Mobilities and thresholds from the current and recombination position of an ambipolar channel

In an ambipolar transistor, electrons entering from the source and holes entering from the drain meet inside the channel and recombine. The current and the position of the meeting point depend on two mobilities and two threshold voltages. Here you will work backward from the readings to these four parameters and their errors. At each "Predict", write down an answer before reading on.

1. The data

The device is a model of a long-channel WSe2 transistor with width W = 10 µm, length L = 20 µm and an assumed gate capacitance per area Cox = 120 nF/cm². The source, at x = 0, is grounded. The drain, at x = L, is held at Vd = 6.0 V. At three gate voltages Vg, the current I and the distance x0 of the recombination zone from the source are given:

Reading A: Vg = 2.0 V, I = 15.6 µA, x0 = 2.3 µm
Reading B: Vg = 3.0 V, I = 12.9 µA, x0 = 9.3 µm
Reading C: Vg = 4.0 V, I = 14.9 µA, x0 = 16.9 µm

These values were made for the exercise and rounded as data are. What is inferred from them belongs to the model and is not a property of WSe2.

Assume that each current has a relative standard deviation ε = 1 % and each position a standard deviation σx = 0.1 µm, rounding included, and that these errors are independent. Voltages and dimensions are taken as free of error.

The task is to find the mobilities μn and μp and the thresholds Vtn and Vtp, and to decide whether the mobilities are balanced, that is, equal within their error.

2. From parameters to readings

The model rests on four premises.

(a) The channel is long, so the local potential V(x) sets the local charge. The electron sheet charge has magnitude Cox(Vg − V − Vtn) and the hole sheet charge is Cox(V − Vg + Vtp), each where its expression is positive and zero elsewhere. Both thresholds are signed gate-to-channel voltages, with Vtn > Vtp.

(b) Carriers move by drift with constant mobilities. The state is steady and no current flows through the gate. I is counted positive from drain to source.

(c) The contacts inject with no voltage drop. The electron overdrive at the source, Un = Vg − Vtn, and the hole overdrive at the drain, Up = Vd − Vg + Vtp, are both positive.

(d) Recombination is fast and local. All arriving carriers recombine in a zone of zero width at x0, and both sheet charges vanish at its edges.

Predict: what is the potential on each side of the zone?

The electron charge vanishes at V = Vg − Vtn and the hole charge at V = Vg − Vtp. The difference Vtn − Vtp therefore drops across the zone. What remains of the drain voltage is shared by the two overdrives, whose sum does not depend on Vg:

S = Un + Up = Vd − (Vtn − Vtp).

Each recombination removes one electron and one hole, so the electron current on the source side equals the hole current on the drain side, and both equal I. On the source side,

I = W μn Cox (Un − V) dV/dx.

Integrate from x = 0, where V = 0, to x0, where V = Un. With the abbreviation k = W Cox/2,

I x0 = k μn Un².   (1)

On the drain side, I = W μp Cox (V − Vg + Vtp) dV/dx. Integrating from x0, where V = Vg − Vtp, to L, where V = Vd, gives

I (L − x0) = k μp Up².   (2)

Predict: which operations on (1) and (2) remove x0, and which remove I?

Adding them removes x0. Dividing (1) by the sum removes I:

I = (W Cox/2L)(μn Un² + μp Up²),   (3)

x0/L = μn Un²/(μn Un² + μp Up²).   (4)

These results hold under premises (a) to (d). Raising Vg increases Un and decreases Up, so it moves the zone toward the drain.

3. What the currents leave open

Predict: could a finely spaced sweep of I against Vg, at this one drain voltage and within the range where both overdrives are positive, determine all four parameters?

It could not. Put Up = S − Un into (3), write Σ = μn + μp and f = μn/Σ, and complete the square:

I = Imin + (kΣ/L)(Vg − Vm)²,

Vm = Vtn + (1 − f)S,   Imin = (kΣ/L) f(1 − f) S².   (5)

A parabola has three coefficients, however many points lie on it. Our three equally spaced readings fix them. Let Δ = 2.0 V be the gate voltage step from A to C, let subscripts label the readings, and let D = I_A − 2I_B + I_C. Then

Σ = 2LD/(kΔ²) = 78.3 cm²/(V s),
Vm = Vg_B − Δ(I_C − I_A)/(4D) = 3.07 V,
Imin = I_B − (I_C − I_A)²/(8D) = 12.9 µA.

Now choose f. Equation (5) gives S from Imin and Vtn from Vm, and then Vtp = Vtn + S − Vd. Two choices that satisfy the premises at all three gate voltages are

f = 1/3: Vtn = -0.24 V, Vtp = -1.27 V,
f = 2/3: Vtn = 1.42 V, Vtp = 0.39 V.

In the first device the holes are twice as mobile as the electrons, and in the second the reverse is true. Both reproduce all three currents. Within the range where both overdrives are positive, symmetry of the current about its minimum is thus no evidence of balanced mobilities.

Predict: where does the zone lie at the current minimum?

At Vg = Vm the overdrives are Un = (1 − f)S and Up = fS, and (4) reduces to x0/L = 1 − f. The position supplies the very quantity that the currents leave open. At reading B the two trial devices would put the zone at 12.7 µm and 6.1 µm. Each misses the given 9.3 µm by more than ten times σx.

4. From readings to parameters

Predict: which combination of I and x0 contains the electron parameters and nothing about the holes?

By (1) it is the product P = I x0. By (2), H = I(L − x0) does the same for the holes. Use readings A and C to find the parameters, and keep B as a check.

The mobility cancels in the ratio of two values of P. Since both overdrives are positive, take the positive root:

r = √(P_C/P_A) = Un_C/Un_A.

With Un_C = Un_A + Δ this gives

Un_A = Δ/(r − 1),   Vtn = Vg_A − Un_A,   μn = P_A/(k Un_A²).   (6)

The hole overdrive falls as Vg rises, so Up_A = Up_C + Δ. With s = √(H_A/H_C) = Up_A/Up_C,

Up_C = Δ/(s − 1),   Vtp = Up_C − Vd + Vg_C,   μp = H_C/(k Up_C²).   (7)

The data give r = 2.649 and s = 2.445, and from these

Un_A = 1.21 V, Un_C = 3.21 V, Vtn = 0.79 V, μn = 40.7 cm²/(V s),

Up_A = 3.38 V, Up_C = 1.38 V, Vtp = -0.62 V, μp = 40.2 cm²/(V s).

All overdrives are positive and Vtn > Vtp, as the premises require.

Predict: does agreement with readings A and C test the model?

Four numbers were used to fix four parameters, so that agreement is built in. Reading B is the test. Equations (3) and (4) predict I = 12.82 µA and x0 = 9.31 µm there, against the given 12.9 µA and 9.3 µm. Both differences are smaller than one standard deviation of the reading.

Compared with the two trial devices of section 3, which reproduce all three currents, only the inferred device also matches the positions, as the plot of x0 from (4) against Vg at Vd = 6.0 V shows. At every reading the device with f = 1/3 puts the zone too close to the drain, and the one with f = 2/3 too close to the source. The inferred curve passes through A and C by construction and meets the middle reading, B, without having been fitted to it.

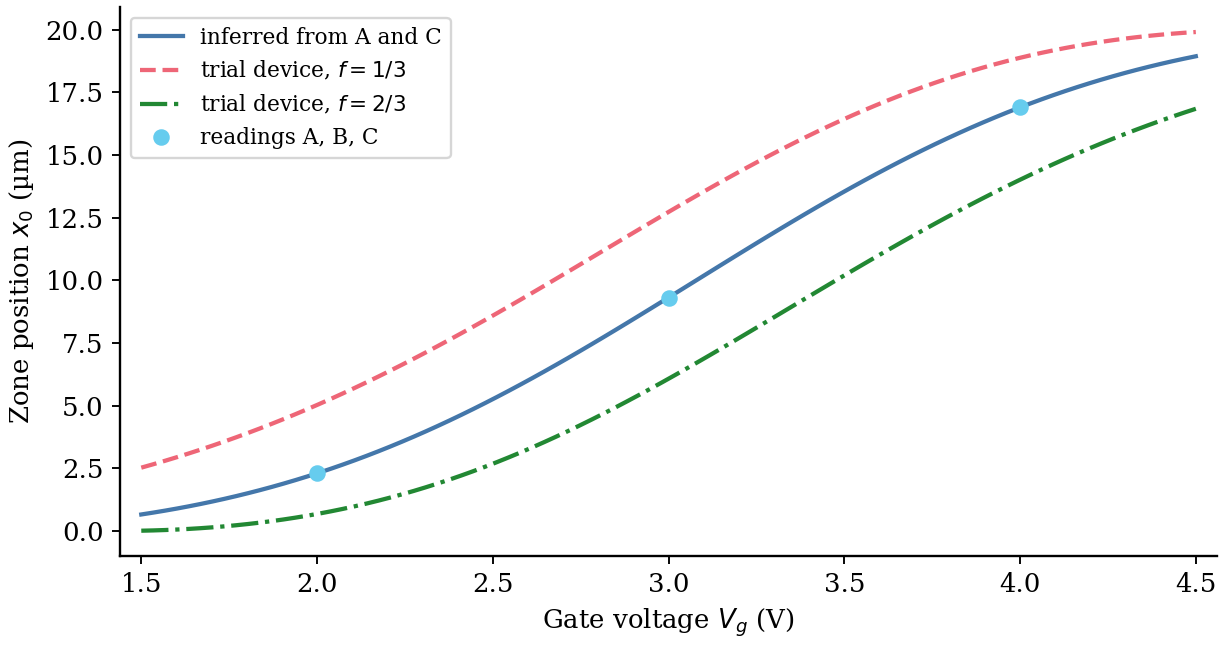

The current difference at B also explains why μn + μp = 80.8 cm²/(V s) differs from the Σ of section 3. The two parabolas share the points A and C, so by the formula for Σ the two sums differ by 4L/(kΔ²) times the given current at B minus the predicted one.

5. How the errors carry through

Work to first order in the errors, written δ, and let η = δI/I. The relative errors of P and H at one reading are

p = η + δx0/x0,   h = η − δx0/(L − x0).   (8)

Predict: if p has the same value at A and C, which of μn and Vtn changes?

Take the logarithmic differential of (1), using δUn = −δVtn:

p_A = δμn/μn − 2δVtn/Un_A,
p_C = δμn/μn − 2δVtn/Un_C.

Multiplying each equation by its overdrive and subtracting eliminates δVtn. Subtracting them as they stand eliminates δμn. The results are

δμn/μn = (Un_C p_C − Un_A p_A)/Δ,
δVtn = Un_A Un_C (p_C − p_A)/(2Δ).   (9)

A common value of p therefore passes into the mobility and leaves the threshold unchanged. For the holes δUp = +δVtp, so h = δμp/μp + 2δVtp/Up, and the same steps give

δμp/μp = (Up_A h_A − Up_C h_C)/Δ,
δVtp = Up_A Up_C (h_C − h_A)/(2Δ).   (10)

Variances of independent errors add. By (8), the variance of p is w = ε² + (σx/x0)², and p_A and p_C are independent. The standard deviations are

σ(μn)/μn = √(Un_A² w_A + Un_C² w_C)/Δ,
σ(Vtn) = Un_A Un_C √(w_A + w_C)/(2Δ).

For the holes, replace Un by Up and x0 by L − x0. The inferred parameters are then

μn = 40.7 ± 1.3 cm²/(V s),
μp = 40.2 ± 1.2 cm²/(V s),
Vtn = 0.79 ± 0.04 V,
Vtp = -0.62 ± 0.04 V.

Predict: which of the four numbers in readings A and C contributes most to the error of μn?

By (9), a current contributes Un ε/Δ to the relative error and a position contributes Un σx/(x0 Δ). The currents at A and C give 0.61 % and 1.6 %. The positions at A and C give 2.6 % and 0.95 %. The position at A contributes most.

The reason follows from (1), which gives Un/x0 = I/(k μn Un). Moving A toward the electron threshold widens Δ, but it also brings the zone toward the source, and the weight of the position error grows as 1/Un_A while I and Δ stay finite.

6. Are the mobilities balanced?

Predict: may the relative errors of μn and μp be added in quadrature to give the error of ρ = μn/μp?

That rule needs independent errors, and both mobilities come from the same four numbers. Subtract the mobility line of (10) from that of (9), insert (8), and collect the terms belonging to each reading:

δρ/ρ = [S(η_C − η_A) + g_C δx0_C − g_A δx0_A]/Δ,   (11)

where g = Un/x0 − Up/(L − x0). The four errors in (11) are independent, so

σ(ρ)/ρ = √[2S²ε² + (g_A² + g_C²)σx²]/Δ.

Here S = 4.60 V, g_A = 0.336 V/µm and g_C = −0.256 V/µm. The relative error is 3.9 %, whereas quadrature would give the larger value 4.5 %. The result is

ρ = 1.01 ± 0.04.

The mobilities are balanced within one standard deviation.

7. Errors shared by all readings

Predict: which can spoil this conclusion, a wrong Cox or a shifted origin of the position scale?

The ratios r and s do not contain Cox, so the thresholds do not depend on it. By (6) and (7), both mobilities are proportional to 1/Cox, which cancels in ρ. A common scale factor in the currents likewise changes both mobilities by one factor and leaves the thresholds and ρ unchanged.

A shifted origin adds the same distance d to every x0. Equation (11) then gives

δρ/ρ = (g_C − g_A)d/Δ.

Since g_A and g_C have opposite signs, the two contributions reinforce each other. Adding an assumed d = 0.2 µm to every x0 changes ρ by −5.9 % to first order, and repeating the inversion (6) and (7) with the shifted positions gives −5.7 %. This exceeds the random error of ρ in magnitude. For the first-order effect of a shift to stay below that random error, the origin of the position scale must coincide with the source edge to within

Δ [σ(ρ)/ρ]/|g_C − g_A| = 0.13 µm.